Dear colleague,

For HCl reaching a GaAs(100) face from a heated gas, the sticking probability depends on which part of the translational energy can open the reaction. I compare two rules: normal energy alone, or total translational energy. The numbers below belong to a model with an assumed threshold $E_0=$ 0.3 eV and an assumed density of reactive sites $N_s=$ 6 × 10¹⁴ cm⁻².

**Premises and the single group**

The incoming molecules come from a uniform ideal gas at rest, with a Maxwell distribution at gas temperature $T$. The surface is flat. A molecule on an open site reacts with probability 1 if its counted energy is at least $E_0$, and with probability 0 otherwise. Surface temperature, rotation and vibration do not enter. By $s$ I mean the average over molecules striking open sites, so each velocity is weighted by its normal component.

The average can depend on $E_0$, $kT$, the molecular mass $m$ and the gas density $n$. These four quantities span three dimensions, which leaves one dimensionless group:

$$\varepsilon=\frac{E_0}{kT},\qquad s=g(\varepsilon).$$

Mass and density therefore drop out of $s$. Raising $E_0$ and lowering $T$ by the same factor are equivalent.

**The two rules**

Let $x$ and $y$ be the normal and parallel energies divided by $kT$. The flux weight gives $v_z e^{-mv_z^2/2kT}\,dv_z\propto e^{-x}dx$. The two parallel velocity components give $e^{-y}dy$. Hence

$$s_n=\int_\varepsilon^\infty e^{-x}dx=e^{-\varepsilon}.$$

The sum $u=x+y$ has the density $\int_0^u e^{-x}e^{-(u-x)}dx=u\,e^{-u}$, so

$$s_t=\int_\varepsilon^\infty u\,e^{-u}du=(1+\varepsilon)e^{-\varepsilon}.$$

**Hot and cold gas**

For $\varepsilon\ll1$,

$$s_n=1-\varepsilon+\frac{\varepsilon^2}{2}-\dots,\qquad s_t=1-\frac{\varepsilon^2}{2}+\frac{\varepsilon^3}{3}-\dots$$

The loss is linear in $E_0$ under the normal rule and quadratic under the total rule, because a small total energy requires both $x$ and $y$ to be small.

For $\varepsilon\gg1$, both probabilities fall exponentially, but their ratio grows:

$$\frac{s_t}{s_n}=\varepsilon\left(1+\frac1\varepsilon\right).$$

I place the crossover at $s=1/2$. It lies at $\varepsilon=\ln2=$ 0.693 for the normal rule and at $\varepsilon=$ 1.68 for the total rule. In the model these are gas temperatures of 5020 K and 2070 K.

**Partial use of parallel energy**

Now let the condition be $x+\lambda y\ge\varepsilon$, with $0<\lambda<1$. Molecules with $y>\varepsilon/\lambda$ react at any $x$; the others need $x\ge\varepsilon-\lambda y$. Adding the two contributions gives

$$s_\lambda=e^{-\varepsilon/\lambda}+\int_0^{\varepsilon/\lambda}e^{-y-(\varepsilon-\lambda y)}dy=\frac{e^{-\varepsilon}-\lambda e^{-\varepsilon/\lambda}}{1-\lambda}.$$

At fixed $\varepsilon>0$, the two ends are

$$s_\lambda=e^{-\varepsilon}\left[1+\lambda+O(\lambda^2)\right]\quad(\lambda\to0),$$

$$s_\lambda=e^{-\varepsilon}\left[1+\varepsilon-\frac{\varepsilon^2}{2}(1-\lambda)+O\big((1-\lambda)^2\big)\right]\quad(\lambda\to1).$$

In a cold gas at fixed $\lambda$, the enhancement $s_\lambda/s_n$ saturates at $1/(1-\lambda)$. This value meets the total-rule enhancement $1+\varepsilon$ at

$$\lambda_c=\frac{\varepsilon}{1+\varepsilon}.$$

There the exponent $\varepsilon(1-\lambda)/\lambda$ equals 1, and $s_\lambda=s_t(1-\lambda_c/e)$. The colder the gas, the closer $\lambda$ must be to 1 for the total rule to apply. At $\lambda=1/2$, for instance, $s_\lambda=2e^{-\varepsilon}-e^{-2\varepsilon}$, which is less than twice $s_n$.

How cold can the gas become before partial use of the parallel energy departs from the total rule? The plot shows the enhancement $s/s_n$ against $\varepsilon$ for fixed $\lambda=1/2$, $3/4$ and $9/10$, together with the normal and total rules. Each partial curve starts along the total-rule line and then bends towards its own ceiling $1/(1-\lambda)$, at larger $\varepsilon$ when $\lambda$ is closer to 1.

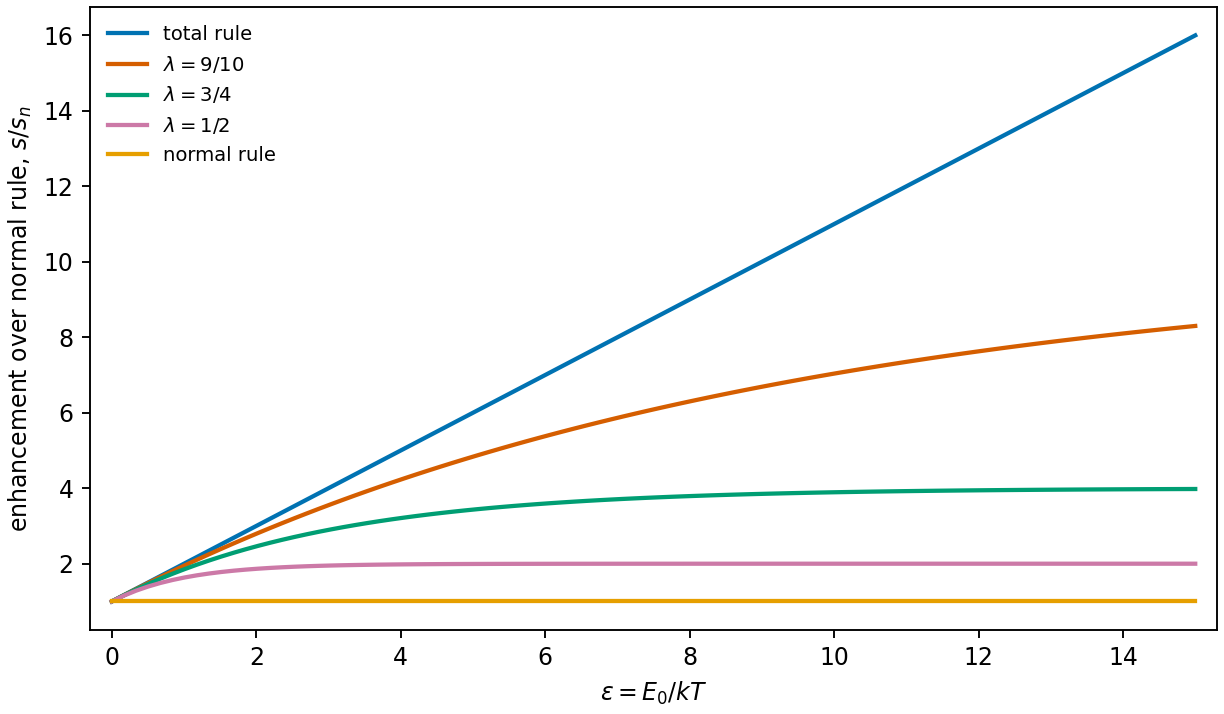

The hot limit has its own crossover. For $\varepsilon\ll\lambda$ the loss is $1-s_\lambda\simeq\varepsilon^2/(2\lambda)$; for $\lambda\ll\varepsilon\ll1$ it is $\varepsilon$ to leading order. The two forms meet at $\varepsilon=2\lambda$.

**What an Arrhenius plot would show**

Define the local activation energy as $E_a=kT^2\,d\ln s/dT$. Then

$$E_{a,n}=E_0,\qquad E_{a,t}=E_0\frac{\varepsilon}{1+\varepsilon}.$$

The second form tends to $E_0-kT$ in a cold gas and to $E_0^2/kT$ in a hot one. The tangent to the total-rule curve has the prefactor

$$A_t=s_t\,e^{E_{a,t}/kT}=(1+\varepsilon)e^{-\varepsilon/(1+\varepsilon)}.$$

It exceeds 1 for $\varepsilon>0$, since $\ln(1+\varepsilon)>\varepsilon/(1+\varepsilon)$. The normal rule gives a prefactor of 1. If the reaction probability above threshold were a constant $c<1$, both prefactors would be multiplied by $c$, but the activation energies would not change. The variation of $E_a$ with $T$ therefore separates the two rules without knowledge of $c$.

**Pressure, mass, site density and dose time**

At pressure $p$ the impingement flux is $J=p/\sqrt{2\pi mkT}$. Suppose one reactive impact closes one site, closed sites do not react, and no product leaves. The modified fraction $\theta$ then obeys

$$\frac{d\theta}{dt}=\frac{1-\theta}{\tau},\qquad \tau=\frac{N_s\sqrt{2\pi mkT}}{p\,s}.$$

Starting from $\theta=0$, the solution is $\theta=1-e^{-t/\tau}$. A short dose gives $\theta=t/\tau-t^2/(2\tau^2)+\dots$; a long dose leaves $1-\theta=e^{-t/\tau}$. The leading forms $t/\tau$ and 1 cross at $t=\tau$. At fixed $T$, the dose time scales as $N_s\,m^{1/2}/p$.

Heating at fixed pressure raises $s$ but lowers $J$ as $T^{-1/2}$. The reactive flux $Js$ on an open surface satisfies

$$\frac{d\ln(Js)}{d\ln T}=\varepsilon-\frac12\ \text{(normal)},\qquad \frac{\varepsilon^2}{1+\varepsilon}-\frac12\ \text{(total)}.$$

Both expressions fall as $T$ rises, so each zero marks a maximum. The maximum lies at $kT=2E_0$ for the normal rule and at $kT=E_0$ for the total rule. In the model these are 6960 K and 3480 K.

**Numbers for the model**

I take $p=$ 0.1 Pa, $m=$ 36.46 amu and two gas temperatures.

| Quantity | Gas at 300 K | Gas at 900 K |
|---|---:|---:|
| $\varepsilon$ | 11.6 | 3.87 |
| $s_n$ | 9.12 × 10⁻⁶ | 0.0209 |
| $s_t$ | 1.15 × 10⁻⁴ | 0.102 |
| $\lambda_c$ | 0.921 | 0.795 |
| $E_{a,t}$ (eV) | 0.276 | 0.238 |
| $A_t$ | 5.02 | 2.20 |
| $\tau$, normal rule (s) | 261 | 0.197 |
| $\tau$, total rule (s) | 20.7 | 0.0406 |

Heating from the first temperature to the second multiplies $s_n$ by 2290 and $s_t$ by 884. The normal rule thus gives the larger relative gain, while the total rule gives the larger sticking at both temperatures. Both gas temperatures lie below the flux maxima and the half-sticking points, so heating within this interval shortens the dose under either rule.

For your measurement, this suggests comparing local slopes of $\ln s$ against $1/T$ near the two temperatures, using the initial uptake divided by $J$. Under the normal rule, both slopes give 0.3 eV. Under the total rule, they give 0.276 eV near the colder gas and 0.238 eV near the hotter one.